\subsection*{The harmonic noise floor}

I drop one assumption behind the noise floor of a relaxation with stochastic forces, that the energy surface is harmonic, and keep the others. I measure the displacement $x$ and the energy $E$ from a local minimum. My axes are the orthonormal eigenvectors of the Hessian there, with eigenvalues $\lambda_i>0$. Descent with a fixed step $a$ is
\begin{equation}
x_i^{(k+1)}=x_i^{(k)}+a\left[-\partial_iE\big(x^{(k)}\big)+\xi_i^{(k)}\right],
\qquad 0<a\lambda_i<2 .
\label{eq:update}
\end{equation}
The force noise $\xi$ has zero mean and variance $\sigma^2$ per component. It is independent between components, between steps, and of the position. Angle brackets denote stationary averages.

For $E=\frac12\sum_i\lambda_ix_i^2$ the update is $x_i\to r_ix_i+a\xi_i$, with $r_i=1-a\lambda_i$. Stationarity gives $\langle x_i\rangle=0$, $\langle x_ix_j\rangle=0$ for $i\ne j$, and $v_i=r_i^2v_i+a^2\sigma^2$ for $v_i=\langle x_i^2\rangle$. The variance and the harmonic excess energy are therefore
\begin{equation}
v_i=\frac{a\sigma^2}{\lambda_i(2-a\lambda_i)}
=\frac{\sigma^2}{\lambda_i^2}\,\frac{1-r_i}{1+r_i},
\qquad
E_{\rm h}=\sum_i\frac{a\sigma^2}{2(2-a\lambda_i)} .
\label{eq:floor}
\end{equation}
For $a\lambda_i\ll1$ each mode holds $a\sigma^2/4$, which is equipartition at $k_BT=a\sigma^2/2$. A full Newton step replaces $a$ by $1/\lambda_i$ in each mode, so that $r_i=0$ and $E_{\rm h}=\sum_i\sigma^2/(2\lambda_i)$.

Iterates $k$ steps apart have covariance $v_ir_i^k$. Summing over all pairs, I find for the mean $\bar x_i$ of $n$ consecutive stationary iterates
\begin{equation}
\mathrm{Var}\,\bar x_i=\frac{\sigma^2}{n\lambda_i^2}
\left[1-\frac{2r_i(1-r_i^n)}{n(1-r_i^2)}\right],
\label{eq:average}
\end{equation}
which tends to $\sigma^2/(n\lambda_i^2)$ for $n(1-r_i^2)\gg1$.

\subsection*{Where harmonicity enters}

Averaging Eq.~\eqref{eq:update} in a stationary state gives, whatever the shape of the surface,
\begin{equation}
\langle\partial_iE\rangle=0 .
\label{eq:balance}
\end{equation}
The iteration thus sets the mean force to zero. To pass from there to $\langle x_i\rangle=0$, and so to read Eq.~\eqref{eq:average} as the error of the geometry, I needed a force linear in $x$. I used linearity a second time to close the equation for $v_i$, which otherwise involves higher moments.

\subsection*{The first correction: a shifted mean}

I now take a smooth anharmonic surface and Gaussian noise, and expand $x$ in powers of $\sigma$ about the minimum. Each order obeys a linear recursion with the factor $r_i$, driven by the lower orders, and has stationary moments because $|r_i|<1$. My premises for using this series are that the noise is weak and that the run stays in one well. Terms of odd degree in the noise average to zero. Hence first and second moments start at order $\sigma^2$, third and fourth moments at $\sigma^4$, and fifth and sixth moments at $\sigma^6$.

With $g_{ijm}$ the third derivatives of $E$ at the minimum,
\begin{equation}
\partial_iE=\lambda_ix_i+\frac12\sum_{j,m}g_{ijm}x_jx_m+\dots
\end{equation}
I insert this in Eq.~\eqref{eq:balance}. At order $\sigma^2$ the quadratic term takes its harmonic average, which is diagonal, so
\begin{equation}
b_i\equiv\langle x_i\rangle=-\frac{1}{2\lambda_i}\sum_jg_{ijj}v_j+O(\sigma^4).
\label{eq:shift}
\end{equation}
Unbiased forces therefore give a biased geometry, and every mode $j$ with $g_{ijj}\ne0$ contributes to the shift of mode $i$.

From here on I keep one coordinate and write
\begin{equation}
E=\lambda\left(\frac{x^2}{2}+\frac{\gamma x^3}{6}+\frac{\eta x^4}{24}\right),
\qquad b=-\frac{\gamma v}{2}+O(\sigma^4),
\label{eq:one}
\end{equation}
where $v$ still denotes the harmonic value in Eq.~\eqref{eq:floor}. The mean moves toward the softer wall of the well.

A Newton step now needs a convention, because the curvature depends on $x$. I mean $a=1/\lambda$ with the curvature held at its value in the minimum, which gives $b=-\gamma\sigma^2/(2\lambda^2)$. If the noise-free local curvature is used instead, the update through second order in $x$ and $\xi$ is
\begin{equation}
x\to x-\frac{E'(x)-\xi}{E''(x)}
=\frac{\gamma x^2}{2}+(1-\gamma x)\frac{\xi}{\lambda}+\dots
\end{equation}
Its mean is $+\gamma\sigma^2/(2\lambda^2)$, so updating the curvature reverses the shift and leaves its size unchanged.

\subsection*{The correction to the floor itself}

For the surface of Eq.~\eqref{eq:one} the fixed-step update reads
\begin{equation}
x\to rx-(1-r)\left(\frac{\gamma x^2}{2}+\frac{\eta x^3}{6}\right)+a\xi,
\qquad a^2\sigma^2=(1-r^2)v .
\label{eq:map}
\end{equation}
I raise it to the second, third and fourth powers and average, with $m_p=\langle x^p\rangle$ and $\langle\xi^4\rangle=3\sigma^4$. Through order $\sigma^4$,
\begin{align}
m_2&=r^2m_2-r(1-r)\gamma m_3
+(1-r)\left[\frac{(1-r)\gamma^2}{4}-\frac{r\eta}{3}\right]m_4+(1-r^2)v,\\
m_3&=r^3m_3-\frac32r^2(1-r)\gamma m_4+3(1-r^2)v\,m_1,\\
m_4&=r^4m_4+6r^2(1-r^2)v\,m_2+3(1-r^2)^2v^2 .
\end{align}
In the last equation I may put $m_2=v$, which gives $m_4=3v^2$. With $m_1=-\gamma v/2$ the middle one then gives
\begin{equation}
m_3=-\frac32\gamma Bv^2,\qquad B=\frac{1+r+3r^2}{1+r+r^2}.
\end{equation}
Substituting both in the first equation, I obtain
\begin{equation}
\langle x^2\rangle=v(1+Cv),\qquad
C=\frac{\frac34\gamma^2(2rB+1-r)-r\eta}{1+r}.
\label{eq:C}
\end{equation}
The excess energy is $\lambda(m_2/2+\gamma m_3/6+\eta m_4/24)$, or
\begin{equation}
\langle E\rangle=E_{\rm h}(1+Kv),\qquad
K=C-\frac{\gamma^2B}{2}+\frac{\eta}{4},
\label{eq:K}
\end{equation}
with $E_{\rm h}=\lambda v/2$. At fixed $r$ the expansion parameters are $\gamma^2v$ and $|\eta|v$.

For $r\to1$ the coefficients become $C=5\gamma^2/4-\eta/2$ and $K=5\gamma^2/12-\eta/4$. Expanding averages over the weight $\exp(-E/k_BT)$ with $k_BT=\lambda v$ gives the same $b$, $C$ and $K$. At this order the small-step temperature $a\sigma^2/2$ therefore still describes all three quantities.

\subsection*{What averaging leaves}

Every stationary iterate has the mean $b$, so $\bar x$ has it too. With each term at leading order and $n(1-r^2)\gg1$, the mean square error of the averaged geometry is
\begin{equation}
\langle\bar x^2\rangle=\epsilon^2+b^2,\qquad
\epsilon=\frac{\sigma}{\lambda\sqrt n}.
\end{equation}
The shift equals the standard error $\epsilon$ after
\begin{equation}
n_*=\frac{\sigma^2}{\lambda^2b^2}
=\frac{4\lambda^2}{\gamma^2\sigma^2}\left(\frac{1+r}{1-r}\right)^2
\label{eq:nstar}
\end{equation}
iterates. Beyond $n_*$ the root mean square error levels off at $|b|$, while $\epsilon$ goes on falling.

\subsection*{Size for a model of the GeSe buckling}

For a quantum Monte Carlo (QMC) relaxation of monolayer GeSe I model the buckling by one coordinate $u$ in a symmetric double well,
\begin{equation}
E=E_b\left(1-\frac{u^2}{u_0^2}\right)^2,\qquad x=u-u_0 .
\end{equation}
I assume a buckling $u_0=0.2$~\AA, a barrier $E_b=10$~meV and a QMC force noise $\sigma=0.03$~eV/\AA. The numbers below belong to this model and not to the material. Differentiation at $u_0$ gives
\begin{equation}
\lambda=\frac{8E_b}{u_0^2},\qquad \gamma=\frac{3}{u_0},\qquad \eta=\frac{3}{u_0^2},
\end{equation}
so $\lambda=2$~eV/\AA$^2$. Since $\gamma>0$, the shift is negative and the averaged layer is too flat. I evaluate three steps, the last being the Newton step, for which the expansion parameter is $\gamma^2v=0.0506$. I average $n=400$ iterates, which gives $\epsilon=0.0750$~pm.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $a\lambda=1/5$ & $a\lambda=1/2$ & $a\lambda=1$\\
\hline
$\sqrt v$ (pm) & 0.500 & 0.866 & 1.50\\
$E_{\rm h}$ (meV) & 0.0250 & 0.0750 & 0.225\\
$Cv$ (\%) & 0.535 & 1.32 & 3.80\\
$Kv$ (\%) & 0.153 & 0.375 & 1.69\\
$-b$ (pm) & 0.0187 & 0.0563 & 0.169\\
$n_*$ & 6400 & 711 & 79\\
$|b|/\epsilon$ & 0.250 & 0.750 & 2.25\\
\hline
\end{tabular}
\end{center}

To check the truncation I iterate the probability density under Eq.~\eqref{eq:map}, without expanding in $\sigma$, on a grid of 24 points inside the well spaced by $0.6\sqrt v$, and normalise the result. For $a\lambda=1/2$ this gives $-b=0.0568$~pm, with relative corrections of 1.35\% to $\langle x^2\rangle$ and 0.383\% to the energy. For the Newton step it gives 0.174~pm, 4.01\% and 1.69\%. Each of these six values agrees with its table entry to within a tenth.

At leading order, anharmonicity raises the mean square displacement and the excess energy at all three steps, and the largest of these relative corrections is that to $\langle x^2\rangle$ for the Newton step, 3.80\%. At the same order, the shift with Newton steps is 0.84\% of the buckling, yet it is 2.25 standard errors of the averaged result. Reducing the step to $a\lambda=1/5$ brings it below one standard error at the same noise and the same $n$.

The plot below shows the leading-order root mean square error $\sqrt{\epsilon^2+b^2}$ of the averaged geometry against $n$ for the three steps, in the same well and at fixed $\sigma=0.03$~eV/\AA. On a harmonic surface the error would keep falling as $\epsilon\propto1/\sqrt n$, but here each curve bends away near its $n_*$ and levels off at $|b|$. Longer averaging therefore cannot bring the error below 0.169 pm with Newton steps, whereas $a\lambda=1/5$ lowers this limit to 0.0187 pm.

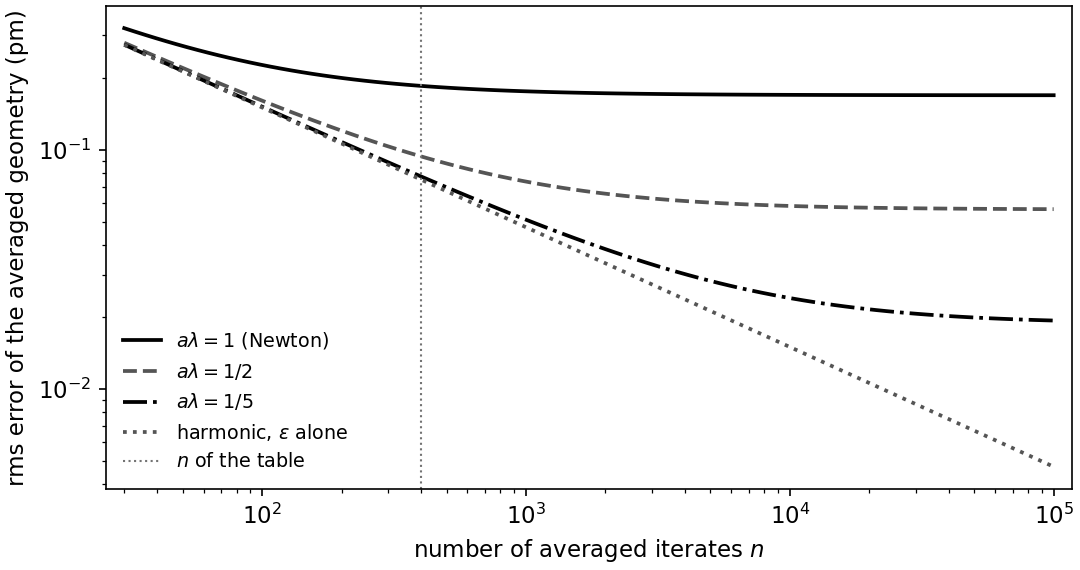

Finally, let each force be the mean of $N$ independent QMC samples, so that $\sigma^2\propto1/N$. A fixed budget $nN$ then fixes $\epsilon$, and Eqs.~\eqref{eq:floor} and \eqref{eq:one} give
\begin{equation}
b=-\frac{\gamma}{2}\,\frac{1-r}{1+r}\,n\epsilon^2 .
\end{equation}
Dividing the budget among more and noisier steps thus increases the shift in proportion to $n$. Keeping $|b|<\epsilon$ requires
\begin{equation}
n<\frac{2}{|\gamma|\epsilon}\,\frac{1+r}{1-r}.
\end{equation}
For the budget that gives $\epsilon=0.0750$~pm in the model, this bound is 178 iterates with Newton steps and 533 iterates with $a\lambda=1/2$.